Dear colleague,

A donor level that lies inside the conduction band puts a ceiling on the electron density. If its energy is $E_r$ above the band edge $E_c$, the density at zero temperature is the smaller of the donor density $N_d$ and a fixed density $n^*$. Above that ceiling the Fermi level stays at the donor level, and at finite temperature further donors raise the electron density through a logarithm. Below I derive these statements and then work through a model of iron-doped HgSe.

\section*{Premises and conventions}

\begin{enumerate}
\item The conduction band has $M_v$ equivalent, isotropic, parabolic valleys. Each has mass $m$ and twofold spin degeneracy, with $E=E_c+\hbar^2k^2/2m$. Neither $m$ nor $E_c$ depends on doping.
\item There are $N_d$ independent donors per unit volume. Each is either ionised, with $g_+$ states of equal energy, or neutral, with $g_0$ states of equal energy. Making an ionised donor neutral takes one electron and adds the energy $E_c+E_r$, with $E_r>0$. The level is sharp and the same for all donors.
\item There are no acceptors, and the valence band is full. Charge neutrality then makes the density $n$ of conduction electrons equal to the density of ionised donors, so $N_d-n$ donors are neutral.
\item Band and donors are in thermal equilibrium with a common Fermi level $E_F$, by which I mean the chemical potential at every temperature. I write $\zeta=E_F-E_c$ and $g=g_0/g_+$.
\end{enumerate}

Note the direction of the ratio $g$: neutral over ionised. A centre with one ionised state and two neutral spin states has $g=2$.

\section*{The density that fills the band up to the donor level}

Allowed wave vectors have density $1/(2\pi)^3$ per unit volume of crystal. Filling every valley to the wave number $k_F$, with two spins per wave vector, gives
\begin{equation}
n=2M_v\int_0^{k_F}\frac{4\pi k^2\,dk}{(2\pi)^3}=\frac{M_v k_F^3}{3\pi^2}.
\label{count}
\end{equation}
The highest filled state lies at $\zeta_0=\hbar^2k_F^2/2m$ above the band edge. Eliminating $k_F$ gives
\begin{equation}
\zeta_0(n)=\frac{\hbar^2}{2m}\left(\frac{3\pi^2n}{M_v}\right)^{2/3}.
\label{zeta0}
\end{equation}
Define $n^*$ as the density for which the highest filled state coincides with the donor level, $\zeta_0(n^*)=E_r$. Then
\begin{equation}
n^*=\frac{M_v}{3\pi^2}\left(\frac{2mE_r}{\hbar^2}\right)^{3/2},
\qquad
\zeta_0(n)=E_r\left(\frac{n}{n^*}\right)^{2/3}.
\label{nstar}
\end{equation}
The donor density does not enter $n^*$. The band mass, the number of valleys and the level energy determine it.

\section*{Zero temperature: minimise the energy}

The donors supply $N_d$ electrons per unit volume, and these can sit in the band or on the donors. To compare the possible distributions we need the energy of $n$ band electrons. Measured from the band edge, it is
\begin{equation}
2M_v\int_0^{k_F}\frac{4\pi k^2\,dk}{(2\pi)^3}\,\frac{\hbar^2k^2}{2m}
=\frac{M_vk_F^5}{5\pi^2}\,\frac{\hbar^2}{2m}
=\frac35\,n\,\zeta_0(n).
\end{equation}
The remaining $N_d-n$ electrons each have energy $E_r$ above the band edge. Apart from the constant $N_dE_c$, the total energy density is
\begin{equation}
U(n)=(N_d-n)E_r+\frac35\,n\,\zeta_0(n),\qquad 0\le n\le N_d.
\label{U}
\end{equation}
Since $\zeta_0$ is proportional to $n^{2/3}$, the last term is proportional to $n^{5/3}$, and its derivative is $\zeta_0(n)$. Hence
\begin{equation}
\frac{dU}{dn}=\zeta_0(n)-E_r .
\end{equation}
This derivative is negative for $n<n^*$, zero at $n=n^*$ and positive for $n>n^*$. Two cases follow.

If $N_d\le n^*$, the energy falls throughout the allowed interval, so the minimum is at its upper end, $n=N_d$. If $N_d>n^*$, the minimum is inside the interval, at $n=n^*$. Together,
\begin{equation}
n(T=0)=\min(N_d,n^*).
\label{min}
\end{equation}
For $N_d<n^*$ every donor is ionised and the Fermi level is at $\zeta=E_r(N_d/n^*)^{2/3}$, below the donor level. For $N_d>n^*$ the donor level is partly occupied, so the Fermi level coincides with it:
\begin{equation}
E_F=E_c+E_r .
\end{equation}
The surplus $N_d-n^*$ consists of neutral donors. This is the pinning: an added donor keeps its electron, because the next free band state lies higher than the donor level.

\section*{Finite temperature: donor occupation}

Take one donor in contact with the electron reservoir. The ionised configuration serves as the zero of energy and particle number. The grand partition function is
\begin{equation}
Z=g_++g_0\,e^{-(E_c+E_r-E_F)/k_BT}.
\end{equation}
The two terms are proportional to the probabilities of the ionised and the neutral configuration. Their ratio is therefore the ratio of the two donor densities:
\begin{equation}
\frac{N_d-n}{n}=\frac{g_0}{g_+}\,e^{(E_F-E_c-E_r)/k_BT}
=g\,e^{(\zeta-E_r)/k_BT}.
\label{ratio}
\end{equation}
Neutrality has already been used in writing $n$ for the density of ionised donors. Taking the logarithm gives
\begin{equation}
E_F=E_c+E_r+k_BT\,\ln\frac{N_d-n}{g\,n}.
\label{EF}
\end{equation}
This relation contains no approximation for the band. To find $n$ itself, we combine it with the band filling.

\section*{Finite temperature: band filling}

Differentiating the zero-temperature filling $n^*(E/E_r)^{3/2}$ with respect to the energy $E$ above the band edge gives the density of states
\begin{equation}
D(E)=\frac32\,\frac{n^*}{E_r}\left(\frac{E}{E_r}\right)^{1/2}.
\end{equation}
With the Fermi function as occupation and $x=E/E_r$, the electron density is
\begin{equation}
n=\frac32\,n^*\int_0^\infty\frac{\sqrt{x}\,dx}{1+\exp[(xE_r-\zeta)/k_BT]}.
\label{FD}
\end{equation}
For $k_BT\ll\zeta$ the Sommerfeld expansion applies. Its first correction to the filling is $(\pi^2/6)(k_BT)^2D'(\zeta)$, and
\begin{equation}
D'(\zeta)=\frac34\,\frac{n^*}{E_r^{3/2}}\,\zeta^{-1/2}.
\end{equation}
Dividing by the leading term $n^*(\zeta/E_r)^{3/2}$ yields
\begin{equation}
n=n^*\left(\frac{\zeta}{E_r}\right)^{3/2}
\left[1+\frac{\pi^2}{8}\left(\frac{k_BT}{\zeta}\right)^2+\dots\right].
\label{somm}
\end{equation}
The correction is of second order in temperature. The logarithm in \eqref{EF} enters with the first power of $k_BT$. I therefore keep the leading term of \eqref{somm}, that is $\zeta=E_r(n/n^*)^{2/3}$, in what follows.

Introduce the dimensionless quantities
\begin{equation}
y=\frac{n}{n^*},\qquad r=\frac{N_d}{n^*},\qquad t=\frac{k_BT}{E_r}.
\end{equation}
Inserting $\zeta=E_ry^{2/3}$ into \eqref{ratio} and solving for $N_d$ gives
\begin{equation}
r=y\left[1+g\,e^{(y^{2/3}-1)/t}\right].
\label{balance}
\end{equation}
The right side increases steadily with $y$, from zero without bound, so each doping has one electron density.

\section*{Return to zero temperature}

Equation \eqref{balance} must reproduce \eqref{min} as $t\to0$. Let $r>1$. If $y$ stayed above one by a fixed amount, the exponential would diverge and the right side could not equal $r$. If $y$ stayed below one by a fixed amount, the exponential would vanish, leaving $r=y<1$, a contradiction. Hence $y\to1$, or $n\to n^*$.

Now let $r<1$. The bracket exceeds one, so $y<r<1$. The exponential vanishes and $y\to r$, or $n\to N_d$. Both branches agree with the energy minimisation.

\section*{The logarithmic growth}

For $r>1$, rewrite \eqref{balance} as
\begin{equation}
y=\left[1+t\,\ln\frac{r-y}{g\,y}\right]^{3/2}.
\label{implicit}
\end{equation}
Keep $r$ fixed and let $t$ be small. Since $y\to1$, the logarithm tends to the finite value $\ln[(r-1)/g]$. Expanding the power to first order in $t$ and restoring units,
\begin{equation}
n\simeq n^*\left[1+\frac32\,\frac{k_BT}{E_r}\,
\ln\frac{N_d-n^*}{g\,n^*}\right],\qquad N_d>n^*.
\label{log}
\end{equation}
So $n$ grows with the logarithm of the surplus $N_d-n^*$, and the prefactor is proportional to temperature. For $N_d\gg n^*$ the surplus may be replaced by $N_d$ itself. At zero temperature the growth vanishes and \eqref{min} is recovered. The sign of the logarithm also matters: if $N_d-n^*<g\,n^*$, equation \eqref{log} places $n$ below $n^*$.

Equation \eqref{log} requires that $t$ times the logarithm is small, so that the power can be expanded, and that $|n-n^*|\ll N_d-n^*$, so that $r-y$ can be replaced by $r-1$. Equation \eqref{implicit} needs neither condition.

For your doping series the useful quantity is the number of electrons gained per added donor. Write $q=(N_d-n)/n=g\,e^{(y^{2/3}-1)/t}$, so that $r=y(1+q)$. Since
\begin{equation}
\frac{dq}{dy}=\frac{2}{3t}\,y^{-1/3}q,
\end{equation}
the product rule gives
\begin{equation}
\frac{dr}{dy}=1+q+\frac{2}{3t}\,y^{2/3}q .
\end{equation}
Because $y^{2/3}/t=\zeta/k_BT$, inversion yields
\begin{equation}
\frac{dn}{dN_d}=\left[1+\frac{N_d-n}{n}
\left(1+\frac{2\zeta}{3k_BT}\right)\right]^{-1}.
\label{slope}
\end{equation}
With all donors ionised the second term vanishes and each donor contributes one electron. Once neutral donors are present, the large ratio $\zeta/k_BT$ suppresses the yield.

\section*{Numerical illustration: a model of HgSe:Fe}

Let iron occupy Hg sites in HgSe and act as the donor of the premises, with the ceiling set to $n^*=$ 5 × 10¹⁸ cm$^{-3}$. I assume $M_v=$ 1 valley and a parabolic band of assumed mass $m=$ 0.05 $m_e$, where $m_e$ is the free-electron mass. For the donor I assume $g_+=$ 6 and $g_0=$ 1, hence $g=1/6$. The temperature is 20 K. The results below belong to this model.

Inverting \eqref{nstar} gives the level energy
\begin{equation}
E_r=\frac{\hbar^2}{2m}\left(\frac{3\pi^2n^*}{M_v}\right)^{2/3},
\end{equation}
which is 213 meV. The thermal energy is 1.72 meV, so $t=$ 0.00808.

To express $N_d$ as the fraction $x_{\rm Fe}$ of Hg sites taken by iron, I use the compiled lattice constant $a=$ 6.085 \AA{} (293 K; Cardona 2009). The cubic zinc-blende cell has four Hg sites, so $x_{\rm Fe}=N_da^3/4$. Solving \eqref{balance} for three dopings and evaluating \eqref{slope} gives:

\begin{center}
\begin{tabular}{lllll}
$N_d$ (cm$^{-3}$) & $x_{\rm Fe}$ (\%) & $E_F-E_c$ (meV) & $n$ (cm$^{-3}$) & $dn/dN_d$\\
\hline
2 × 10¹⁸ & 0.0113 & 115.8 & 2.000 × 10¹⁸ & 1\\
10¹⁹ & 0.0563 & 216.3 & 5.106 × 10¹⁸ & 0.0122\\
10²⁰ & 0.563 & 221.3 & 5.286 × 10¹⁸ & 6.44 × 10⁻⁴
\end{tabular}
\end{center}

The first sample lies below the ceiling. Its ratio of neutral to ionised donors is 4.55 × 10⁻²⁶, and its Fermi level is below the donor level. The other two lie above the ceiling, with the Fermi level slightly above $E_c+E_r$.

The plot below shows $n$ against $N_d$ from \eqref{min} at zero temperature and from \eqref{balance} at 20 K and 100 K, with $n^*$, $m$, $M_v$ and $g$ held at the values above. At zero temperature the density stops rising at $n^*$. At finite temperature and well above the ceiling, the curves are nearly straight on the logarithmic doping axis, and the higher temperature gives the steeper rise.

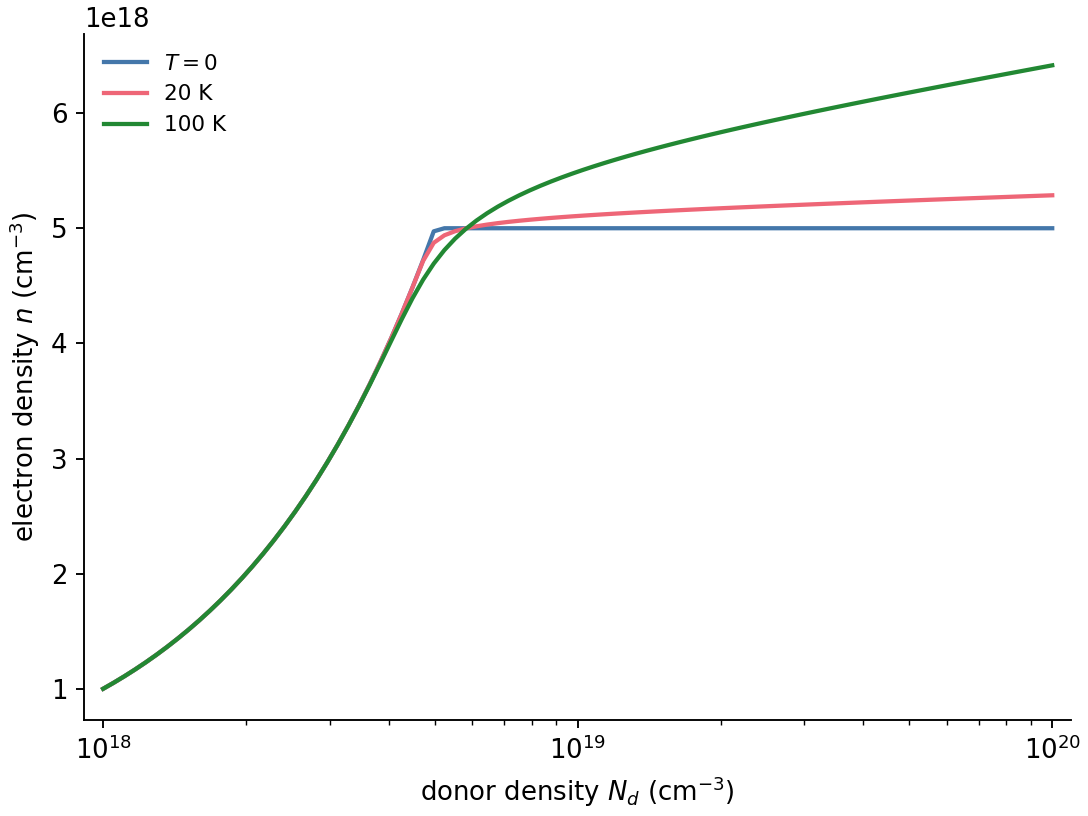

Between the second and third samples the donor density rises by a factor of 10, while the electron density rises by 3.52 percent. The increase is 1.80 × 10¹⁷ cm$^{-3}$. Equation \eqref{log} predicts
\begin{equation}
\Delta n=\frac32\,n^*\,\frac{k_BT}{E_r}\,
\ln\frac{N_{d,3}-n^*}{N_{d,2}-n^*},
\end{equation}
where the subscripts 2 and 3 number the samples. This gives 1.78 × 10¹⁷ cm$^{-3}$. The factor $g$ cancels in this difference, so the assumed donor degeneracies do not affect the predicted increment.

The Sommerfeld term left out of \eqref{balance} has its largest value in the table at the lowest Fermi level, where $(\pi^2/8)(k_BT/\zeta)^2=$ 2.73 × 10⁻⁴. In this model, then, the third sample holds 18.9 donors for each conduction electron, and its Fermi level is 8.06 meV above the donor level.